Appendix. The Foster form of the junction thermal impedance

Temperatures θ are rises above a constant ambient temperature. Heat capacities and conductances depend on neither temperature nor time, and θ = 0 everywhere before heating starts at t = 0. A power P(t) enters at one port, whose temperature θ_J is the junction temperature. The step response Z(t) is θ_J(t)/P for a constant power switched on at t = 0. The impedance Ẑ(s) is the ratio of the Laplace transforms of θ_J(t) and P(t), and so equals s times the transform of Z(t). Both Z and Ẑ are measured in K/W.

Problem 1. The path to ambient

A network has N nodes with heat capacities Cₖ > 0. Nodes k and l are joined by a conductance gₖₗ = gₗₖ ≥ 0, and node k is joined to ambient by gₖ ≥ 0. From every node a chain of nonzero conductances leads to ambient. Node k receives the fraction wₖ ≥ 0 of the power, with Σ wₖ = 1. Write the heat balance in matrix form and show that the conductance matrix is positive definite.

Solution. Conservation of energy at node k gives

Cₖ dθₖ/dt = wₖP − gₖθₖ − Σₗ gₖₗ(θₖ − θₗ),

where the sum runs over l ≠ k. With the column vectors θ and w this is

C dθ/dt + Gθ = wP.   (1)

Here C is the diagonal matrix of the capacities. The symmetric matrix G has the entries Gₖₖ = gₖ + Σₗ gₖₗ and Gₖₗ = −gₖₗ. For any real vector z, collecting the terms of each link gives

zᵀGz = Σ_(k<l) gₖₗ(zₖ − zₗ)² + Σₖ gₖzₖ².   (2)

No term is negative. If the total vanishes, z takes equal values at the two ends of every nonzero link and is zero at every node joined to ambient. Following the chain from any node to ambient then gives zₖ = 0. Hence zᵀGz > 0 for z ≠ 0.

Problem 2. The Foster sum

Define the junction temperature with the weights that distribute the power, θ_J = wᵀθ. For a single heated node this is the temperature of that node. Find Ẑ(s).

Solution. The matrix C^(−1/2) G C^(−1/2) is real, symmetric and, by Problem 1, positive definite. By the spectral theorem it has N orthonormal eigenvectors with eigenvalues λᵢ > 0. Multiplying these eigenvectors by C^(−1/2) gives a basis of modes vᵢ with

Gvᵢ = λᵢCvᵢ,   vᵢᵀCvⱼ = δᵢⱼ.

Insert θ = Σ yᵢvᵢ in (1) and multiply from the left by vᵢᵀ. The amplitudes decouple:

dyᵢ/dt + λᵢyᵢ = (wᵀvᵢ)P.

Mode i contributes Θᵢ = (wᵀvᵢ)yᵢ to the junction temperature. Multiplying the last equation by (wᵀvᵢ)/λᵢ gives

τᵢ dΘᵢ/dt + Θᵢ = RᵢP,   τᵢ = 1/λᵢ > 0,   Rᵢ = τᵢ(wᵀvᵢ)² ≥ 0.   (3)

Taking Laplace transforms and adding the modes yields Foster's theorem:

Ẑ(s) = Σᵢ Rᵢ/(1 + sτᵢ).   (4)

The time constants are positive and finite because the capacities are positive and every node has a path to ambient. The Rᵢ are nonnegative because the same factor wᵀvᵢ governs the excitation of a mode and its weight in θ_J.

Problem 3. The step response

Show that Z(t) is strictly increasing and strictly concave. Express Σ Rᵢ and Σ Rᵢτᵢ through the steady state, and bound the error made by treating the fast modes as settled.

Solution. For constant P, equation (3) gives Θᵢ = RᵢP[1 − exp(−t/τᵢ)], so that

Z(t) = Σᵢ Rᵢ[1 − exp(−t/τᵢ)].   (5)

The vᵢ form a basis and w ≠ 0, so at least one Rᵢ is positive. For every m ≥ 1 and t > 0 it follows that

(−1)^(m+1) dᵐZ/dtᵐ = Σᵢ Rᵢ τᵢ^(−m) exp(−t/τᵢ) > 0.   (6)

The case m = 1 shows that Z increases, and m = 2 shows that it is concave. Since Z(0) = 0, concavity also makes the chord slope Z(t)/t decrease.

The steady temperature per watt is u = G⁻¹w. The steady amplitudes of Problem 2 give its expansion u = Σ τᵢ(wᵀvᵢ)vᵢ. Forming wᵀu and uᵀCu gives two sum rules, the first of which defines the thermal resistance R_th = Z(∞):

Σ Rᵢ = wᵀu = R_th,   Σ Rᵢτᵢ = uᵀCu.   (7)

Order the modes by decreasing τᵢ, keep the first n, and put

Zₙ(t) = R_th − Σ_(i≤n) Rᵢ exp(−t/τᵢ),   R_rest = R_th − Σ_(i≤n) Rᵢ.

The difference Zₙ − Z is the sum of Rᵢ exp(−t/τᵢ) over i > n. Its coefficients are nonnegative and add up to R_rest, and none of its time constants exceeds τₙ₊₁. Therefore

0 ≤ Zₙ(t) − Z(t) ≤ R_rest exp(−t/τₙ₊₁).   (8)

Problem 4. Reading the temperature away from the port

Two nodes of capacity C₀ are joined to each other by a conductance g, and each is joined to ambient by g. Node 1 is heated. Find the step responses of both nodes and decide whether they are concave.

Solution. If the temperature is read as pᵀθ, the steps of Problem 2 give the coefficients τᵢ(pᵀvᵢ)(wᵀvᵢ) in place of Rᵢ. Here G has the diagonal entries 2g and the off-diagonal entries −g. With τ₀ = C₀/g, the modes are (1, 1)/√(2C₀) with time constant τ₀ and (1, −1)/√(2C₀) with time constant τ₀/3. The responses are

θ/P = [1 − exp(−t/τ₀)]/(2g) ± [1 − exp(−3t/τ₀)]/(6g),

with the upper sign for node 1 and the lower sign for node 2. Node 1 is the port, and its response is concave by (6). The response of node 2 has a negative coefficient, and its second derivative is

[3 exp(−3t/τ₀) − exp(−t/τ₀)]/(2gτ₀²).

This is positive for t < (τ₀/2) ln 3, so the response starts out convex. The premise that temperature is read with the weights of the heating cannot be dropped from the theorem.

Problem 5. A train of pulses

The power equals P for a time t_p in each period T and is zero otherwise. The duty factor is D = t_p/T, with 0 < D < 1. Find the peak junction temperature θ_max in the periodic state, and bound it by means of R_th and Z(t_p).

Solution. For a mode with Rᵢ > 0 let ξ = Θᵢ/(RᵢP). By (3), ξ relaxes towards 1 during a pulse and towards 0 during a pause. All modes therefore peak together at the end of a pulse. Periodicity requires

ξ_max = 1 − (1 − ξ_min) exp(−t_p/τᵢ),   ξ_min = ξ_max exp[−(T − t_p)/τᵢ].

Eliminating ξ_min and adding the modes gives

θ_max = P Σᵢ Rᵢ [1 − exp(−t_p/τᵢ)]/[1 − exp(−T/τᵢ)].   (9)

Averaging (3) over a period shows that the mean of ξ is D. Thus 0 ≤ ξ_min ≤ D ≤ ξ_max. Inserting the two limits of ξ_min in the first periodicity condition gives

1 − exp(−t_p/τᵢ) ≤ ξ_max ≤ D + (1 − D)[1 − exp(−t_p/τᵢ)].

Multiplication by Rᵢ ≥ 0 preserves these inequalities, and summation gives

max{DR_th, Z(t_p)} ≤ θ_max/P ≤ DR_th + (1 − D)Z(t_p).   (10)

Since 1 − ξ_max ≤ exp(−t_p/τᵢ), setting ξ_max = 1 for the modes i > n changes θ_max/P by no more than the bound (8) at t = t_p.

Problem 6. A continuous stack

A stack of cross-section A occupies 0 ≤ x ≤ L. Its sides are insulated and its layers are in perfect thermal contact. The conductivity κ and the heat capacity per volume c are positive and constant within each layer. The power enters uniformly at x = 0, so θ_J = θ(0, t). The face x = L is cooled with a heat transfer coefficient h > 0, which is a resistance r_h = 1/(hA). Extend the theorem to this structure.

Solution. With the heat flow q = −κA ∂θ/∂x, Fourier's law and energy conservation give cA ∂θ/∂t = −∂q/∂x. The boundary conditions are q(0) = P and q(L) = θ(L)/r_h, and θ and q are continuous at the interfaces. Unforced solutions φ(x) exp(−λt) obey

−(κAφ′)′ = λcAφ,   φ′(0) = 0,   −κAφ′(L) = φ(L)/r_h.   (11)

This is a regular Sturm–Liouville problem. It has simple eigenvalues λᵢ that grow without bound and a complete orthogonal set of modes, which we normalise by ∫ cAφᵢ² dx = 1. Integrals without limits run over the stack. Multiplying (11) by φᵢ and integrating by parts gives the counterpart of (2):

λᵢ = ∫ κAφᵢ′² dx + φᵢ(L)²/r_h > 0.

Again put τᵢ = 1/λᵢ. The steady temperature per watt is

u(x) = r_h + ∫ₓᴸ dx′/(κA).

Multiply (11) by u and integrate by parts, using κAu′ = −1 and u(L) = r_h:

λᵢ ∫ cAuφᵢ dx = φᵢ(L) − ∫ φᵢ′ dx = φᵢ(0).

The expansion coefficients of u are thus τᵢφᵢ(0), and the solution that starts from zero is

θ(x, t)/P = u(x) − Σᵢ τᵢφᵢ(0)φᵢ(x) exp(−t/τᵢ).

The steady temperature at x per watt injected at x′ is u(max{x, x′}). This Green's function is a continuous symmetric kernel with the positive eigenvalues τᵢ for the weight cA. By Mercer's theorem it equals the uniformly convergent series Σ τᵢφᵢ(x)φᵢ(x′). At x = x′ = 0 the series gives u(0) = Σ τᵢφᵢ(0)². Consequently (5) holds as an infinite series with

Rᵢ = τᵢφᵢ(0)² ≥ 0,   Σ Rᵢ = u(0) = R_th,   Σ Rᵢτᵢ = ∫ cAu² dx,   (12)

where the last relation is Parseval's identity for u.

Because Σ Rᵢ converges, the series may be Laplace transformed term by term, which gives (4). For t ≥ t₀ > 0 the factors τᵢ^(−m) exp(−t/τᵢ) have a bound independent of i, so it may also be differentiated term by term. The results (6) and (8) to (10) therefore hold for the stack.

Problem 7. The modes of three layers

The layers j = 1, 2, 3, counted from the heated face, have thicknesses dⱼ. Find an equation that yields each τᵢ once, and a closed expression for Rᵢ.

Solution. Define

aⱼ = dⱼ√(cⱼ/κⱼ),   bⱼ = A√(κⱼcⱼ),   β = √λ.

Layer j has the resistance rⱼ = dⱼ/(κⱼA) = aⱼ/bⱼ and the capacity Cⱼ = cⱼdⱼA = aⱼbⱼ. Within it, (11) is solved by

φ = ρⱼ cos ψ,   q = −κⱼAφ′ = βbⱼρⱼ sin ψ,

where the phase ψ grows linearly with x, by βaⱼ across the layer. We now scale the mode to φ(0) = 1, so that ρ₁ = 1 and ψ starts from zero.

Let ψ be the phase just before the interface between layers j and j + 1, and let γⱼ = bⱼ/bⱼ₊₁. Continuity of φ and q multiplies tan ψ by γⱼ. The phase ψ⁺ and the amplitude just behind the interface are

ψ⁺ = ψ + arctan[(γⱼ − 1) sin ψ cos ψ/(cos²ψ + γⱼ sin²ψ)],
ρⱼ₊₁² = ρⱼ²(cos²ψ + γⱼ² sin²ψ).

Three advances and two interface steps give the phase ψ_L(β) at x = L. The cooling condition requires tan ψ_L = 1/(βb₃r_h), that is,

ψ_L(β) − arctan[1/(βb₃r_h)] = (i − 1)π,   i = 1, 2, …   (13)

Each advance increases with β, and dψ⁺/dψ = γⱼ/(cos²ψ + γⱼ² sin²ψ) is positive. The left side of (13) therefore rises strictly from −π/2 to infinity. It has one root βᵢ for each i, and τᵢ = 1/βᵢ².

The norm M = ∫ cAφ² dx follows from cA dx = bⱼ dψ/β. Layer j contributes Cⱼρⱼ²/2 plus the change of φq/(2β²) across it. These changes add up to φ(L)q(L)/(2β²), because φq is continuous and q(0) = 0. With φ(L) = r_h q(L) and sin²ψ_L = 1/[1 + (βb₃r_h)²], the result is

M = ½{C₁ + C₂ρ₂² + C₃ρ₃² + r_h b₃²ρ₃²/[1 + (βb₃r_h)²]}.

The normalised mode is φ/√M, so (12) gives

Rᵢ = τᵢ/M(βᵢ).   (14)

Problem 8. Silicon die, solder and copper baseplate

A stack of the kind treated in Problem 6 has A = 1 cm². It consists of a silicon die 0.3 mm thick, a solder layer 0.1 mm thick and a copper baseplate 3 mm thick. For the die take the compiled conductivity κ₁ = 130 W/(m K) (Ioffe Institute). The remaining properties are assumed round parameters, so the results are those of this model:

die: c₁ = 1.6 J/(cm³ K);
solder: κ₂ = 50 W/(m K), c₂ = 1.7 J/(cm³ K);
baseplate: κ₃ = 400 W/(m K), c₃ = 3.5 J/(cm³ K);
cooling: h = 2 W/(cm² K).

Find the first eight Foster terms and the step response. Then find the peak junction temperature for pulses of 100 W that last 10 ms and repeat every 100 ms.

Solution. The series resistances are r₁ = 0.0231 K/W, r₂ = 0.0200 K/W, r₃ = 0.0750 K/W and r_h = 0.500 K/W. Their sum is R_th = 0.618 K/W. The capacities are C₁ = 0.0480 J/K, C₂ = 0.0170 J/K and C₃ = 1.05 J/K, and the interface ratios are γ₁ = 1.56 and γ₂ = 0.246. Equations (13) and (14) give:

i | τᵢ (ms) | Rᵢ (K/W)
1 | 587 | 0.557
2 | 8.87 | 0.0219
3 | 2.47 | 0.0156
4 | 1.33 | 0.0129
5 | 0.792 | 0.00282
6 | 0.480 | 6.37 × 10⁻⁴
7 | 0.315 | 2.77 × 10⁻⁴
8 | 0.222 | 2.17 × 10⁻⁴

The coefficient R₁ exceeds each of the four series resistances, so the Foster terms are not the resistances of individual layers. The omitted modes carry R_rest = 0.0069 K/W, and the slowest of them has τ₉ = 0.166 ms.

The last sum rule in (12) checks the table. In each layer u falls linearly from a value u₊ to a value u₋, so the layer contributes Cⱼ(u₊² + u₊u₋ + u₋²)/3 to the integral. The total is 0.327 K s/W. Before rounding, the eight terms fall short of it by 4.9 × 10⁻⁷ K s/W, within the limit R_rest τ₉ = 1.1 × 10⁻⁶ K s/W that the omitted modes can supply.

The step response, evaluated as Z₈(t), is:

t (ms) | Z (K/W) | Z/t (K/J)
1 | 0.0253 | 25.3
10 | 0.0634 | 6.34
100 | 0.148 | 1.48
1000 | 0.517 | 0.517

By (8), the truncation error of Z is at most 1.7 × 10⁻⁵ K/W at these times. Z rises and Z/t falls, as (6) requires.

The pulse train has D = 0.10. Its mean junction temperature is PDR_th = 6.18 K above ambient, and a single pulse from the cold state reaches PZ(t_p) = 6.34 K. By (10), the periodic peak is at least the larger of these two values and at most 11.9 K. Equation (9), with the modes i > 8 treated as settled, gives θ_max = 11.4 K above ambient, which is 1.84 times the mean rise.

Equation (9) and the bounds (10) apply to any pulse length, and the figure shows them for this stack as functions of t_p, with the duty factor held at D = 0.10. For short pulses θ_max/P lies just below the upper bound, while for long pulses it joins the step response Z(t_p) and rises with it to R_th. The given pulse of 10 ms lies near the crossing of the two lower bounds DR_th and Z(t_p), where either one alone falls well short of the peak.

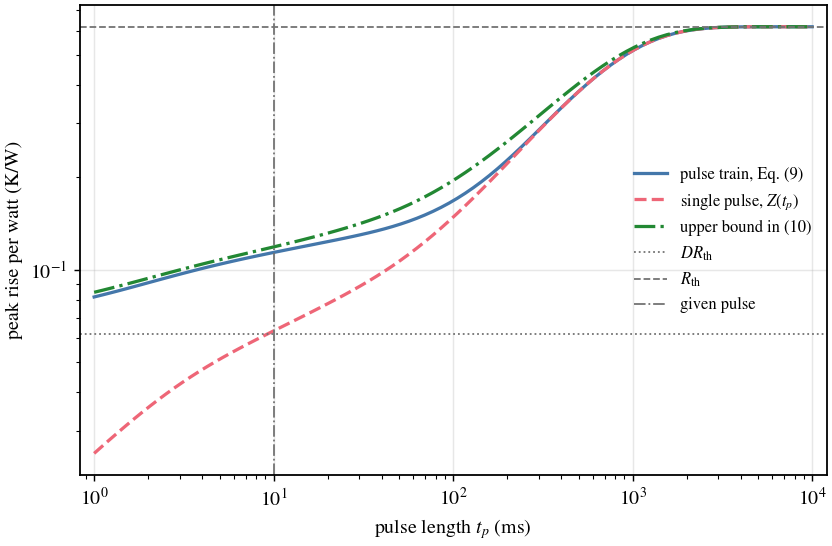

